\section*{Appendix: Process tomography through the Choi state and the average gate fidelity}

A system of finite dimension $d\ge 2$ (tensor factor 1) is paired with a reference of the same dimension (factor 2). Each has a fixed orthonormal basis $|j\rangle$, $j=0,\dots,d-1$, in which the transpose $\mathsf{T}$ is taken. The partial traces are $\mathrm{Tr}_1$ and $\mathrm{Tr}_2$, and $\mathbf{1}$ is the $d\times d$ identity. A \emph{channel} is a linear map $\mathcal{E}$ on $d\times d$ matrices that preserves the trace and is completely positive, meaning that $\mathcal{E}\otimes\mathrm{id}$ preserves positive semidefiniteness for a reference of any dimension. The Choi matrix of a linear map $\mathcal{E}$ is
\begin{equation}
J=(\mathcal{E}\otimes\mathrm{id})\bigl(|\Phi\rangle\langle\Phi|\bigr),
\qquad
|\Phi\rangle=\frac{1}{\sqrt d}\sum_{j}|j\rangle\otimes|j\rangle .
\label{eq:choi}
\end{equation}
For a channel, $J$ is a density matrix, the \emph{Choi state}: it is the state of a pair prepared in $|\Phi\rangle$ after the system has passed through the channel. The fidelity of a state $\rho$ with a pure state $|\psi\rangle$ is defined as $\langle\psi|\rho|\psi\rangle$, without a square root.

\subsection*{Problem 1. Recovering the map from its Choi matrix}

Show that $J$ fixes the action of $\mathcal{E}$ on every input, and that linear maps and $d^2\times d^2$ matrices correspond one to one.

\paragraph{Solution.}
Expanding the projector in Eq.~\eqref{eq:choi} gives
\begin{equation}
J=\frac1d\sum_{j,k}\mathcal{E}\bigl(|j\rangle\langle k|\bigr)\otimes|j\rangle\langle k| .
\label{eq:blocks}
\end{equation}
Multiply by $\mathbf{1}\otimes\rho^{\mathsf T}$ and trace over the reference. The second factor of each term becomes $\langle k|\rho^{\mathsf T}|j\rangle=\rho_{jk}$. Since $\rho=\sum_{j,k}\rho_{jk}|j\rangle\langle k|$, linearity yields
\begin{equation}
\mathcal{E}(\rho)=d\,\mathrm{Tr}_2\bigl[J\,(\mathbf{1}\otimes\rho^{\mathsf T})\bigr].
\label{eq:inverse}
\end{equation}
Conversely, any $d^2\times d^2$ matrix has a unique expansion of the form \eqref{eq:blocks}. Its $d\times d$ blocks prescribe the images of the basis matrices $|j\rangle\langle k|$ and thereby define one linear map.

\subsection*{Problem 2. Which matrices describe channels?}

Express complete positivity and trace preservation as conditions on $J$, and count the real parameters of a channel.

\paragraph{Solution.}
If $\mathcal{E}$ is completely positive, then $J\ge0$ by Eq.~\eqref{eq:choi}. Conversely, let $J\ge0$. The spectral theorem gives $J=\sum_a|v_a\rangle\langle v_a|$ with at most $d^2$ unnormalised vectors. Define matrices $K_a$ by $\langle j|K_a|k\rangle=\sqrt d\,(\langle j|\otimes\langle k|)|v_a\rangle$, so that $|v_a\rangle=(K_a\otimes\mathbf{1})|\Phi\rangle$. The map $\rho\mapsto\sum_aK_a\rho K_a^\dagger$ then has the Choi matrix $J$, and by Problem 1 it equals $\mathcal{E}$:
\begin{equation}
\mathcal{E}(\rho)=\sum_aK_a\rho K_a^\dagger,
\qquad
J=\sum_a(K_a\otimes\mathbf{1})|\Phi\rangle\langle\Phi|(K_a^\dagger\otimes\mathbf{1}).
\label{eq:kraus}
\end{equation}
This Kraus form is completely positive, because conjugation by $K_a$, extended by the identity on any reference, preserves positivity.

The trace is preserved if and only if $\mathrm{Tr}\,\mathcal{E}(|j\rangle\langle k|)=\delta_{jk}$ for all $j,k$. Inserted in Eqs.~\eqref{eq:blocks} and \eqref{eq:kraus}, this condition takes the two equivalent forms
\begin{equation}
\mathrm{Tr}_1J=\frac{\mathbf{1}}{d},
\qquad
\sum_aK_a^\dagger K_a=\mathbf{1}.
\label{eq:tp}
\end{equation}

The Hermitian $d^2\times d^2$ matrices form a real space of dimension $d^4$. The partial trace maps it onto the whole $d^2$-dimensional space of Hermitian $d\times d$ matrices $B$, since $\mathrm{Tr}_1(\mathbf{1}\otimes B/d)=B$. Equation~\eqref{eq:tp} therefore imposes $d^2$ independent real constraints, which include $\mathrm{Tr}\,J=1$. Positivity does not lower the dimension: $J=\mathbf{1}\otimes\mathbf{1}/d^2$ obeys the constraints and is positive definite, so all sufficiently close Hermitian solutions are positive too. The number of real parameters is
\begin{equation}
n=d^4-d^2 .
\label{eq:count}
\end{equation}

\subsection*{Problem 3. The process fidelity}

A target unitary $U$ has the pure Choi state $|\Phi_U\rangle=(U\otimes\mathbf{1})|\Phi\rangle$. Express the process fidelity $F_{\mathrm{pro}}=\langle\Phi_U|J|\Phi_U\rangle$ of a channel through its Kraus operators.

\paragraph{Solution.}
For any matrix $A$, the definition of $|\Phi\rangle$ gives $\langle\Phi|(A\otimes\mathbf{1})|\Phi\rangle=\mathrm{Tr}\,A/d$. With Eq.~\eqref{eq:kraus},
\begin{equation}
F_{\mathrm{pro}}=\frac{1}{d^2}\sum_a\bigl|\mathrm{Tr}\,A_a\bigr|^2,
\qquad A_a=U^\dagger K_a .
\label{eq:fpro}
\end{equation}
As an overlap of a density matrix with a unit vector, $F_{\mathrm{pro}}$ lies between $0$ and $1$. It equals $1$ if and only if $J=|\Phi_U\rangle\langle\Phi_U|$, which by Problem 1 means $\mathcal{E}(\rho)=U\rho U^\dagger$.

\subsection*{Problem 4. An average over pure states}

Let $d\psi$ be the Haar measure on unit vectors, that is, the normalised measure invariant under all unitaries. Evaluate $\int d\psi\,|\langle\psi|A|\psi\rangle|^2$ for an arbitrary $d\times d$ matrix $A$.

\paragraph{Solution.}
Take a random vector $w$ with $d$ independent complex components, each of density $e^{-|w_j|^2}/\pi$. The joint density is a function of the norm $\|w\|$, so the direction $\psi=w/\|w\|$ is Haar distributed and independent of the norm. Denote Gaussian averages by a bar. From $\overline{w_i^*w_j}=\delta_{ij}$ and $\overline{w_iw_j}=0$, Wick's theorem for centred Gaussian variables gives
\begin{equation}
\overline{w_i^*w_jw_k^*w_l}=\delta_{ij}\delta_{kl}+\delta_{il}\delta_{jk}.
\label{eq:wick}
\end{equation}
Setting $j=i$, $l=k$ and summing yields $\overline{\|w\|^4}=d(d+1)$. By independence, the left side of Eq.~\eqref{eq:wick} is this number times the corresponding moment of $\psi$. Hence
\begin{equation}
\int d\psi\;\psi_i^*\psi_j\psi_k^*\psi_l=\frac{\delta_{ij}\delta_{kl}+\delta_{il}\delta_{jk}}{d(d+1)} .
\end{equation}
Contraction with $A_{ij}(A^\dagger)_{kl}$ gives
\begin{equation}
\int d\psi\,\bigl|\langle\psi|A|\psi\rangle\bigr|^2
=\frac{|\mathrm{Tr}\,A|^2+\mathrm{Tr}(A^\dagger A)}{d(d+1)} .
\label{eq:haar}
\end{equation}

\subsection*{Problem 5. The average gate fidelity}

The average gate fidelity compares the actual output with the intended output $U|\psi\rangle$:
\begin{equation}
F_{\mathrm{avg}}=\int d\psi\,\langle\psi|U^\dagger\,\mathcal{E}\bigl(|\psi\rangle\langle\psi|\bigr)\,U|\psi\rangle .
\end{equation}
Express it through $F_{\mathrm{pro}}$.

\paragraph{Solution.}
In the Kraus form the integrand is $\sum_a|\langle\psi|A_a|\psi\rangle|^2$, and Eq.~\eqref{eq:haar} applies to each term. Equation~\eqref{eq:fpro} gives $\sum_a|\mathrm{Tr}\,A_a|^2=d^2F_{\mathrm{pro}}$. Unitarity of $U$ and Eq.~\eqref{eq:tp} give $\sum_a\mathrm{Tr}(A_a^\dagger A_a)=d$. Therefore
\begin{equation}
F_{\mathrm{avg}}=\frac{d^2F_{\mathrm{pro}}+d}{d(d+1)}=\frac{d\,F_{\mathrm{pro}}+1}{d+1}.
\label{eq:favg}
\end{equation}
The premises are a completely positive, trace-preserving map with input and output of the same finite dimension, a unitary target, and Haar-distributed pure inputs. An average over all these inputs is thus fixed by one overlap of one bipartite state, and it lies between $1/(d+1)$ and $1$.

\subsection*{Problem 6. Qubit tomography with local measurements}

For $d=2$, let $\sigma_0=\mathbf{1}$ and let $\sigma_x,\sigma_y,\sigma_z$ be the standard Pauli matrices, with $\sigma_z=\mathrm{diag}(1,-1)$. Greek indices run over $0,x,y,z$, and Latin indices now run over $x,y,z$. Reconstruct the channel from the correlations $c_{\mu\nu}=\mathrm{Tr}[J(\sigma_\mu\otimes\sigma_\nu)]$, and find both fidelities for the target $U=\mathbf{1}$.

\paragraph{Solution.}
The orthogonality relation $\mathrm{Tr}(\sigma_\mu\sigma_\nu)=2\delta_{\mu\nu}$ gives
\begin{equation}
J=\frac14\sum_{\mu,\nu}c_{\mu\nu}\,\sigma_\mu\otimes\sigma_\nu .
\label{eq:pauli}
\end{equation}
Equation~\eqref{eq:tp} fixes $c_{00}=1$ and $c_{0j}=0$, leaving the $n=12$ parameters of Eq.~\eqref{eq:count}. Nine settings supply them: measure $\sigma_i$ on the system and $\sigma_j$ on the reference, each with outcomes $\pm1$. The mean product of the outcomes is $c_{ij}$, and the mean system outcome is $c_{i0}$.

Transposition acts as $\sigma_\nu^{\mathsf T}=s_\nu\sigma_\nu$, with $s_y=-1$ and $s_0=s_x=s_z=1$. Equation~\eqref{eq:inverse} then gives $\mathcal{E}(\sigma_\nu)=s_\nu\sum_\mu c_{\mu\nu}\sigma_\mu$. The Bloch vector $\mathbf{r}$ of $\rho=(\mathbf{1}+\sum_ir_i\sigma_i)/2$ consequently transforms as
\begin{equation}
\mathbf{r}\mapsto M\mathbf{r}+\mathbf{t},
\qquad M_{ij}=c_{ij}s_j,\qquad t_i=c_{i0}.
\label{eq:bloch}
\end{equation}
The identity channel has $M_{ij}=\delta_{ij}$ and $\mathbf{t}=0$, so $|\Phi\rangle\langle\Phi|=\frac14\sum_\mu s_\mu\,\sigma_\mu\otimes\sigma_\mu$. Its overlap with Eq.~\eqref{eq:pauli}, followed by Eq.~\eqref{eq:favg}, yields
\begin{equation}
F_{\mathrm{pro}}=\frac{1+c_{xx}-c_{yy}+c_{zz}}{4},
\qquad
F_{\mathrm{avg}}=\frac12+\frac{c_{xx}-c_{yy}+c_{zz}}{6}.
\label{eq:three}
\end{equation}
Three of the nine settings thus suffice for the fidelities with the identity.

\subsection*{Problem 7. A depolarising fibre}

A photon carries a polarisation qubit, with $|0\rangle$ horizontal and $|1\rangle$ vertical. Assume a model fibre in which the polarisation state evolves with the length $L$ as
\begin{equation}
\frac{\partial\rho}{\partial L}=-\frac{i\kappa}{2}[\sigma_z,\rho]
+\frac1\ell\Bigl(\frac{\mathbf{1}}{2}\,\mathrm{Tr}\,\rho-\rho\Bigr),
\label{eq:fibre}
\end{equation}
with a constant birefringent phase per length $\kappa$ and a constant depolarisation length $\ell>0$. Find the Choi state, the unitary target of highest fidelity, and the lengths for which the Choi state is entangled.

\paragraph{Solution.}
Equation~\eqref{eq:fibre} conserves the trace and leaves $\mathbf{1}$ stationary, while the traceless part of $\rho$ rotates about $z$ and decays. With $\eta=e^{-L/\ell}$, $\theta=\kappa L$ and $W=e^{-i\theta\sigma_z/2}$,
\begin{equation}
\mathcal{E}(\rho)=\eta\,W\rho W^\dagger+(1-\eta)\,\frac{\mathbf{1}}{2}\,\mathrm{Tr}\,\rho .
\label{eq:depol}
\end{equation}
Hence $\mathbf{t}=0$, and $M$ is $\eta$ times the rotation by $\theta$ about $z$. Equation~\eqref{eq:blocks} gives
\begin{equation}
J=\eta\,|\Phi_W\rangle\langle\Phi_W|+\frac{1-\eta}{4}\,\mathbf{1}\otimes\mathbf{1},
\label{eq:jfibre}
\end{equation}
with the eigenvalue $(1+3\eta)/4$ once and $(1-\eta)/4$ three times. For a target $U$,
\begin{equation}
F_{\mathrm{pro}}=\frac{\eta}{4}\,\bigl|\mathrm{Tr}(U^\dagger W)\bigr|^2+\frac{1-\eta}{4}.
\end{equation}
Since $|\mathrm{Tr}(U^\dagger W)|\le2$, the maximum is reached at $U=W$, where
\begin{equation}
F_{\mathrm{pro}}^{\max}=\frac{1+3\eta}{4},
\qquad
F_{\mathrm{avg}}^{\max}=\frac{1+\eta}{2}.
\label{eq:best}
\end{equation}
The second value also follows directly from Eq.~\eqref{eq:depol}: for every pure input, the output has the fidelity $\eta+(1-\eta)/2$ with $W|\psi\rangle$. A compensator that applies $W^\dagger$ behind the fibre turns $|\Phi_W\rangle$ into $|\Phi\rangle$ in Eq.~\eqref{eq:jfibre}, so the compensated link has the fidelities \eqref{eq:best} with the identity.

By the Peres--Horodecki criterion, a two-qubit state is entangled if and only if its partial transpose has a negative eigenvalue. Transposing the reference turns $|\Phi\rangle\langle\Phi|$ into half the swap operator, whose eigenvalues are $+1$ three times and $-1$ once. Conjugation by $W$ on the system leaves this spectrum unchanged. The partial transpose of $J$ therefore has the eigenvalues $(1+\eta)/4$ three times and $(1-3\eta)/4$ once. The pair is entangled for $\eta>1/3$, equivalently for
\begin{equation}
F_{\mathrm{avg}}^{\max}>\frac23,
\qquad\text{or}\qquad
L<L_{\mathrm{ent}}=\ell\ln3 .
\label{eq:ent}
\end{equation}

\subsection*{Problem 8. Probing the link with one photon of a pair}

A source emits independent photon pairs in the state $|\Phi\rangle$. One photon crosses a link of length $L=20$ km, and its partner is kept unchanged as the reference. Assume ideal polarisation analysers, loss and detection efficiencies independent of polarisation, and no accidental coincidences. Each of the nine settings collects $N=10000$ coincidences. The made-up readings are
\begin{equation}
\begin{gathered}
c_{xx}=0.72,\qquad c_{yy}=-0.72,\qquad c_{zz}=0.90,\\
c_{xy}=0.54,\qquad c_{yx}=0.54,
\end{gathered}
\end{equation}
and all other correlations and single-photon means are zero. Reconstruct the channel. Find its average fidelity with the identity, with a standard error, and the fidelity after compensation. Determine $\ell$ and $L_{\mathrm{ent}}$ in the model of Problem 7.

\paragraph{Solution.}
Polarisation-independent loss multiplies the two-photon polarisation state by a scalar detection probability. Normalising to coincidences removes this factor, so the readings sample the Choi state of the trace-preserving channel acting on the detected photons. All fidelities below are conditional on detection.

Equation~\eqref{eq:bloch} reverses the sign of the $y$ column of the correlations and gives $\mathbf{t}=0$ and
\begin{equation}
M=\begin{pmatrix}
0.72 & -0.54 & 0\\
0.54 & 0.72 & 0\\
0 & 0 & 0.90
\end{pmatrix}
=\eta\begin{pmatrix}
\cos\theta & -\sin\theta & 0\\
\sin\theta & \cos\theta & 0\\
0 & 0 & 1
\end{pmatrix}.
\end{equation}
The second form holds with $\eta=c_{zz}=(c_{xx}^2+c_{yx}^2)^{1/2}=0.900$ and $\theta=\arctan(c_{yx}/c_{xx})=36.9^\circ$, modulo a full turn. The reconstructed map is therefore the depolarising channel \eqref{eq:depol}. Its Choi state has the eigenvalue 0.925 once and 0.025 three times. All are positive, so the map is completely positive by Problem 2.

For the uncompensated link, Eq.~\eqref{eq:three} gives $F_{\mathrm{pro}}=0.835$. A mean of $N$ independent products $\pm1$ with expectation $c_{ii}$ has the variance $(1-c_{ii}^2)/N$. Different settings use different pairs, so their variances add, and the standard error of $F_{\mathrm{avg}}$ is
\begin{equation}
\Delta F_{\mathrm{avg}}=\frac16\Bigl[\frac1N\sum_{i}\bigl(1-c_{ii}^2\bigr)\Bigr]^{1/2}.
\end{equation}
With the readings inserted for the expectations,
\begin{equation}
F_{\mathrm{avg}}=0.8900\pm0.0018.
\end{equation}
For the compensated link, Eq.~\eqref{eq:best} gives
\begin{equation}
F_{\mathrm{pro}}^{\max}=0.925,
\qquad
F_{\mathrm{avg}}^{\max}=0.950.
\end{equation}
Of the average infidelity $1-F_{\mathrm{avg}}=0.110$, the compensator removes 0.060, and the remaining $(1-\eta)/2=0.050$ is due to depolarisation. Since $F_{\mathrm{avg}}^{\max}>2/3$, the reconstructed state of the detected pairs is entangled. The model fibre has the depolarisation length $\ell=L/\ln(1/\eta)=190$ km, and by Eq.~\eqref{eq:ent} it preserves entanglement of the pair for lengths below $L_{\mathrm{ent}}=209$ km.

How would a longer fibre of the same kind perform, with and without compensation? The plot shows the average fidelity with the identity against $L$ for $\ell=190$ km and $\kappa=1.84^\circ$ per km, assuming that the measured $\theta$ contains no extra full turn. The compensated value $(1+\eta)/2$ falls steadily and crosses $2/3$ at $L_{\mathrm{ent}}$, whereas the uncompensated value $1/2+\eta(1+2\cos\kappa L)/6$ oscillates, touches the compensated curve after each full turn, and first drops below $2/3$ while the pair is still entangled.

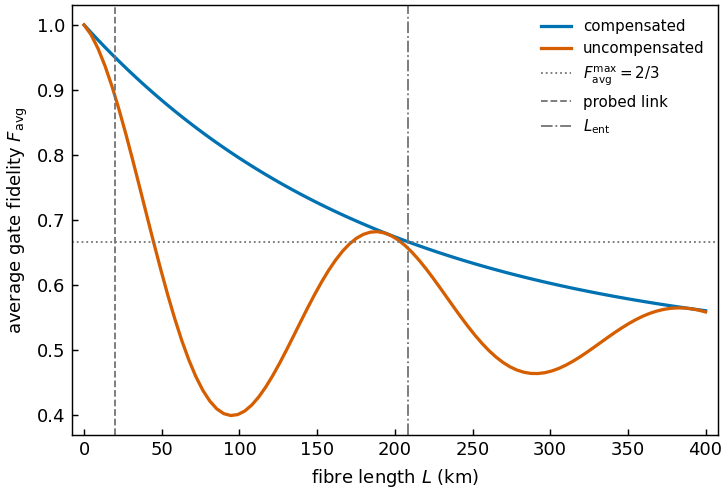

